# Appendix: The deepest point of a Brownian path, and of a boron atom in annealed silicon

**Conventions.** The coordinate $z$ measures depth and grows from the wafer surface into the silicon. An atom starts at depth $z_0$, and $X_s=z(s)-z_0$ is its displacement at time $s$, so $X_0=0$. Its motion along $z$ is Brownian with constant diffusion coefficient $D>0$. Without drift, $X_t$ has mean zero, variance $2Dt$ and density

$$p(x,t)=\frac{1}{\sqrt{4\pi Dt}}\,e^{-x^2/4Dt}.$$

The record displacement and the diffusion length are

$$M_t=\max_{0\le s\le t}X_s ,\qquad \ell=\sqrt{4Dt}.$$

The start belongs to the path, hence $M_t\ge 0$. Problems 1 to 5 use an unbounded line; Problem 6 bounds the effect of the surface on events during the anneal. The complementary error function is $\operatorname{erfc}u=\frac{2}{\sqrt\pi}\int_u^\infty e^{-w^2}dw=1-\operatorname{erf}u$.

## Problem 1. Reflection

For driftless motion and $m>0$, find the joint probability that the path has reached $m$ by time $t$ and ends in $dx$. Deduce the distribution of $M_t$.

### Solution

Let $T_m$ be the first time at which the path is at $m$. The path is continuous, so $M_t\ge m$ is the same event as $T_m\le t$.

Take a path that has reached $m$ and ends at $x<m$. Reflect the part after $T_m$ about the level $m$, replacing $X_s$ by $2m-X_s$. By the strong Markov property the motion after $T_m$ is a fresh Brownian motion started at $m$, and its increments are symmetric. The reflected path therefore has the same statistical weight as the original.

The reflected path ends at $2m-x>m$. Conversely, every path that ends above $m$ has passed through $m$, and the same reflection takes it back. The correspondence is one to one, which gives

$$\mathrm{Prob}(M_t\ge m,\;X_t\in dx)=
\begin{cases}p(2m-x,t)\,dx, & x<m,\\ p(x,t)\,dx, & x\ge m.\end{cases}$$

Integration over $x$ gives two equal contributions, because the substitution $x'=2m-x$ maps the first onto the second:

$$\mathrm{Prob}(M_t>m)=2\int_m^\infty p(x,t)\,dx=\operatorname{erfc}\!\left(\frac{m}{\ell}\right).$$

The right side is continuous in $m$, so $M_t\ge m$ and $M_t>m$ have the same probability.

The factor 2 has a direct meaning: the probability of having been beyond a plane at some time during $[0,t]$ is twice the probability of being beyond it at time $t$.

## Problem 2. Mean, spread and range

Find the mean and variance of $M_t$ and the mean of the range $R_t=\max_{s\le t} X_s-\min_{s\le t} X_s$. How far from its deepest point does the atom end on average?

### Solution

For a non-negative variable, integration by parts gives $\langle M\rangle=\int_0^\infty \mathrm{Prob}(M>m)\,dm$ and $\langle M^2\rangle=2\int_0^\infty m\,\mathrm{Prob}(M>m)\,dm$. With $m=\ell u$ the required integrals are

$$\int_0^\infty\operatorname{erfc}u\,du=\frac{1}{\sqrt\pi},\qquad 2\int_0^\infty u\operatorname{erfc}u\,du=\frac12 .$$

Both follow from exchanging the order of integration in the definition of $\operatorname{erfc}$. Therefore

$$\langle M_t\rangle=\frac{\ell}{\sqrt\pi}=\sqrt{\frac{4Dt}{\pi}},\qquad
\operatorname{Var}M_t=\ell^2\left(\frac12-\frac1\pi\right).$$

The path $-X_s$ has the same law as $X_s$, so $-\min_{s\le t} X_s$ has the same mean as $M_t$. Means add whether or not the two extremes are independent, and

$$\langle R_t\rangle=2\langle M_t\rangle=\frac{2\ell}{\sqrt\pi}.$$

Since $\langle X_t\rangle=0$, the mean distance between the deepest point and the end point is $\langle M_t-X_t\rangle=\langle M_t\rangle$. The final position, averaged over atoms, retains no displacement, while the record retains $\ell/\sqrt\pi$.

## Problem 3. Known end point: the Brownian bridge

An atom is found at displacement $x$ at time $t$. Find the distribution of its record. Specialise to an atom that has returned to its starting depth, and find the mean.

### Solution

For $m\ge\max(0,x)$, divide the joint density of Problem 1 by the density of the end point:

$$\mathrm{Prob}(M_t>m\mid X_t=x)=\frac{p(2m-x,t)}{p(x,t)}
=\exp\!\left[-\frac{(2m-x)^2-x^2}{4Dt}\right].$$

The numerator of the exponent is $4m^2-4mx$, hence

$$\mathrm{Prob}(M_t>m\mid X_t=x)=\exp\!\left[-\frac{m(m-x)}{Dt}\right].$$

The value is 1 at $m=0$ for $x\le0$ and at $m=x$ for $x>0$, as it must be for a path that contains both its start and its end.

For $x=0$ the path is a Brownian bridge, and

$$\mathrm{Prob}(M_t>m\mid X_t=0)=e^{-m^2/Dt},\qquad
\langle M_t\rangle_{\rm bridge}=\int_0^\infty e^{-m^2/Dt}\,dm=\frac{\sqrt{\pi Dt}}{2}.$$

The ratio to the mean of the free path is

$$\frac{\langle M_t\rangle_{\rm bridge}}{\langle M_t\rangle}=\frac{\sqrt{\pi Dt}/2}{2\sqrt{Dt/\pi}}=\frac{\pi}{4}.$$

Return to the starting depth thus lowers the mean record by the factor $\pi/4$; it does not remove it.

## Problem 4. Drift towards the surface

Add a constant drift velocity $-v$ with $v>0$, so that $dX_s=-v\,ds+\sqrt{2D}\,dW_s$ with $W_s$ a standard Wiener process. Find the distribution of $M_t$ at finite time and that of the all-time maximum $M_\infty$.

### Solution

**Weight of a path.** Divide $[0,t]$ into steps of duration $\delta$. The probability density of an increment $\Delta$ with drift, divided by that without drift, is

$$\exp\!\left[-\frac{(\Delta+v\delta)^2-\Delta^2}{4D\delta}\right]=\exp\!\left[-\frac{v\Delta}{2D}-\frac{v^2\delta}{4D}\right].$$

In the product over all steps the increments add up to $X_t$ and the durations to $t$. The drift therefore multiplies the weight of a path by

$$\exp\!\left[-\frac{vX_t}{2D}-\frac{v^2t}{4D}\right].$$

This factor depends on the path through its end point alone. It cancels in the ratio of Problem 3, so the bridge law holds unchanged with constant drift.

**Paths that end below $m$.** Multiply $p(2m-x,t)$ by this factor and complete the square:

$$-\frac{(2m-x)^2}{4Dt}-\frac{vx}{2D}-\frac{v^2t}{4D}
=-\frac{(x-2m+vt)^2}{4Dt}-\frac{vm}{D}.$$

Integration over $x<m$ gives $\frac12e^{-vm/D}\operatorname{erfc}[(m-vt)/\ell]$.

**Paths that end above $m$.** Here the end point is Gaussian with mean $-vt$ and variance $2Dt$, which gives $\frac12\operatorname{erfc}[(m+vt)/\ell]$.

The sum is

$$\mathrm{Prob}(M_t>m)=\frac12\left[\operatorname{erfc}\!\left(\frac{m+vt}{\ell}\right)+e^{-vm/D}\operatorname{erfc}\!\left(\frac{m-vt}{\ell}\right)\right].$$

No step used the sign of $v$, so this finite-time formula also holds for drift towards $m$, with $v$ negative.

**Check.** Call the result $Q(m,t)$. An atom at distance $m$ from the target plane recedes from it at mean speed $v$, so the backward Fokker–Planck equation for the probability of arrival by time $t$ reads

$$\frac{\partial Q}{\partial t}=D\frac{\partial^2Q}{\partial m^2}+v\frac{\partial Q}{\partial m},\qquad Q(0,t)=1 .$$

Substitution confirms both the equation and the boundary value.

**All times.** As $t\to\infty$ with $v>0$, the arguments $(m\pm vt)/\sqrt{4Dt}$ tend to $\pm\infty$. The first error function tends to 0 and the second to 2. The events $M_t>m$ grow with $t$ towards the event $M_\infty>m$, so their probabilities converge to

$$\mathrm{Prob}(M_\infty>m)=e^{-vm/D},\qquad \langle M_\infty\rangle=\frac{D}{v}.$$

The all-time record is exponentially distributed.

## Problem 5. How the record approaches its limit

With the drift of Problem 4, find $\langle M_t\rangle$ at finite time, and show that it exceeds neither $\ell/\sqrt\pi$ nor $D/v$.

### Solution

Set $a=vt/\ell=\frac{v}{2}\sqrt{t/D}$ and integrate the two terms of $\mathrm{Prob}(M_t>m)$ over $m>0$.

The first term gives

$$\frac12\int_0^\infty\operatorname{erfc}\!\left(\frac{m+vt}{\ell}\right)dm=\frac{\ell}{2}\left[\frac{e^{-a^2}}{\sqrt\pi}-a\operatorname{erfc}a\right].$$

The second is integrated by parts. Its boundary term is $\frac{D}{2v}\operatorname{erfc}(-a)$. In the remaining integral the exponents combine, because $vm/D=4mvt/\ell^2$:

$$\frac{(m-vt)^2}{\ell^2}+\frac{vm}{D}=\frac{(m+vt)^2}{\ell^2}.$$

That integral contributes $-\frac{D}{2v}\operatorname{erfc}a$. Since $\operatorname{erfc}(-a)-\operatorname{erfc}a=2\operatorname{erf}a$, the total is

$$\langle M_t\rangle=\frac{D}{v}\operatorname{erf}a+\frac{\ell}{2}\left[\frac{e^{-a^2}}{\sqrt\pi}-a\operatorname{erfc}a\right].$$

With $\ell=4aD/v$, the fraction of the all-time mean reached by time $t$ depends on $a$ alone:

$$g(a)=\frac{\langle M_t\rangle}{\langle M_\infty\rangle}=\operatorname{erf}a+2a\left[\frac{e^{-a^2}}{\sqrt\pi}-a\operatorname{erfc}a\right].$$

For $v\to0$ at fixed $t$, $\operatorname{erf}a\to2a/\sqrt\pi$, and the two terms of $\langle M_t\rangle$ each tend to $\ell/(2\sqrt\pi)$. Their sum is the driftless mean of Problem 2.

The bounds follow path by path. For the same noise, the drifting path lies at or below the driftless one at every instant, so its record is no larger. A record over $[0,t]$ also cannot exceed the record over all times. Averaging gives

$$\langle M_t\rangle\le\min\!\left(\frac{\ell}{\sqrt\pi},\,\frac{D}{v}\right).$$

## Problem 6. A boron atom in silicon during an anneal

A B atom starts 300 nm below the surface of a silicon wafer, which is annealed for 600 s at 1300 K. The model assigns it an assumed constant diffusion coefficient $D$ = 2 × 10⁻¹⁴ cm²/s.

1. How deep does the atom penetrate, and with what probability does it ever reach a plane 100 nm below its start?
2. What changes if it is known to end at its starting depth?
3. Now let the atom carry an assumed charge $-e$, with $e$ the elementary charge, in an assumed uniform field of magnitude $E$ = 2 × 10⁴ V/cm directed into the wafer. What is its mean record during the anneal, and what would it be after unlimited time on an unbounded line?
4. How much can the surface alter the probability of an event during the anneal?

### Solution

**1. No field.** The diffusion length is $\ell=\sqrt{4Dt}$ = 69.3 nm. Problem 2 gives a mean record of 39.1 nm below the start, with standard deviation 29.5 nm. The mean deepest point therefore lies 339 nm below the surface. The mean range of depths visited is 78.2 nm.

The plane 100 nm below the start is reached with probability $\operatorname{erfc}(m/\ell)$ = 0.0412. The probability that the atom is beyond the plane when the anneal ends is half of this, 0.0206. A final depth profile of independent atoms of this kind thus counts, on average, half of those that have crossed the plane.

The displacement exceeded with probability 0.01 solves $\operatorname{erfc}(m/\ell)$ = 0.01. The root is $m/\ell$ = 1.82, or $m$ = 126 nm.

**2. Return to the start.** The bridge law gives a mean record of $\sqrt{\pi Dt}/2$ = 30.7 nm. The probability of having reached the plane becomes $e^{-m^2/Dt}$ = 2.40 × 10⁻⁴.

**3. With field.** The force on the negative ion points towards the surface, and its potential energy is $U=eEz$ up to a constant. With drift $-v$ and concentration $n$, the flux is $-vn-D\,dn/dz$. It vanishes for $n\propto e^{-vz/D}$. In thermal equilibrium at temperature $T$ a dilute set of such ions must follow $n\propto e^{-U/k_BT}$, so

$$\frac{v}{D}=\frac{eE}{k_BT},\qquad \langle M_\infty\rangle=\frac{D}{v}=\frac{k_BT}{eE}.$$

The diffusion coefficient has dropped out: it sets how fast the all-time record builds up, not its mean. Here $\langle M_\infty\rangle$ = 56.0 nm.

This exceeds the field-free mean of part 1, which by Problem 5 bounds the mean record during the anneal. The all-time value therefore cannot describe this anneal. With $a=vt/\ell$ = 0.309, the finite-time formula gives $\langle M_t\rangle$ = 29.6 nm, a fraction 0.529 of the all-time mean. To reach the fraction 0.9, $g(a)$ = 0.9 requires $a$ = 0.835, and the time $t=4Da^2/v^2$ is 4370 s.

The mean record in the field grows at first like the field-free one, then bends away and levels off at $D/v$; the anneal of 600 s lies in the crossover between the two bounds. The figure shows $\langle M_t\rangle$ against the duration $t$ on logarithmic axes, with $D$ = 2 × 10⁻¹⁴ cm²/s, $E$ = 2 × 10⁴ V/cm and $T$ = 1300 K held fixed.

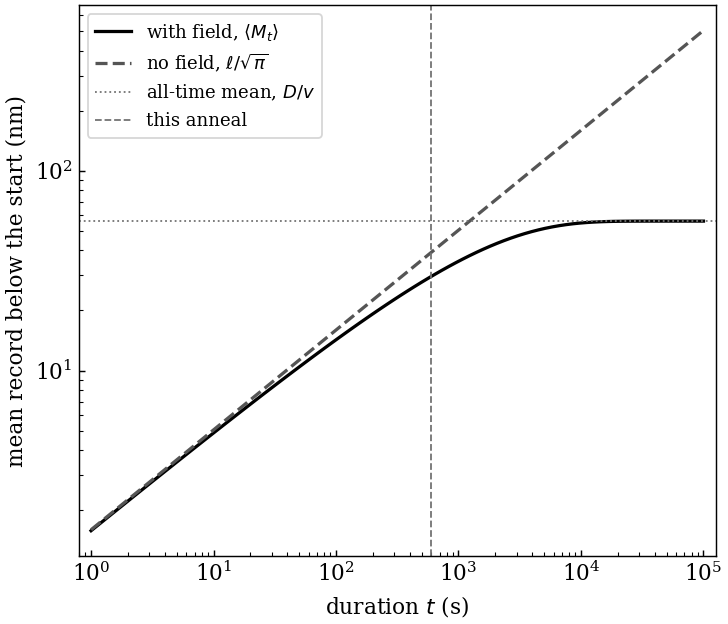

**4. Surface.** Compare the unbounded model with one that has a surface at $z=0$, and drive both with the same noise. Their paths agree until the first contact with the surface. For any event decided by the path during the anneal, the two probabilities therefore differ by at most the probability of contact within the anneal.

Without field, contact requires an excursion of size $z_0$ towards the surface, with probability $\operatorname{erfc}(z_0/\ell)$ = 9.14 × 10⁻¹⁰. With field, the drift points towards the surface. The formula of Problem 4, with $m$ replaced by $z_0$ and $v$ by $-v$, gives 1.21 × 10⁻⁸. These values bound the change in the probability of any such event, without and with field respectively, whatever rule the atom obeys at the surface.

The mean records of the unbounded model are collected below.

| Condition on the atom | Mean record below the start | Value (nm) |
|---|---|---|
| No field, end point free | $\sqrt{4Dt/\pi}$ | 39.1 |
| No field, ends at its starting depth | $\sqrt{\pi Dt}/2$ | 30.7 |
| Field, duration of the anneal | formula of Problem 5 | 29.6 |
| Field, unlimited time | $D/v=k_BT/(eE)$ | 56.0 |

The lengths and probabilities are those of the model with the assumed diffusion coefficient, charge and field.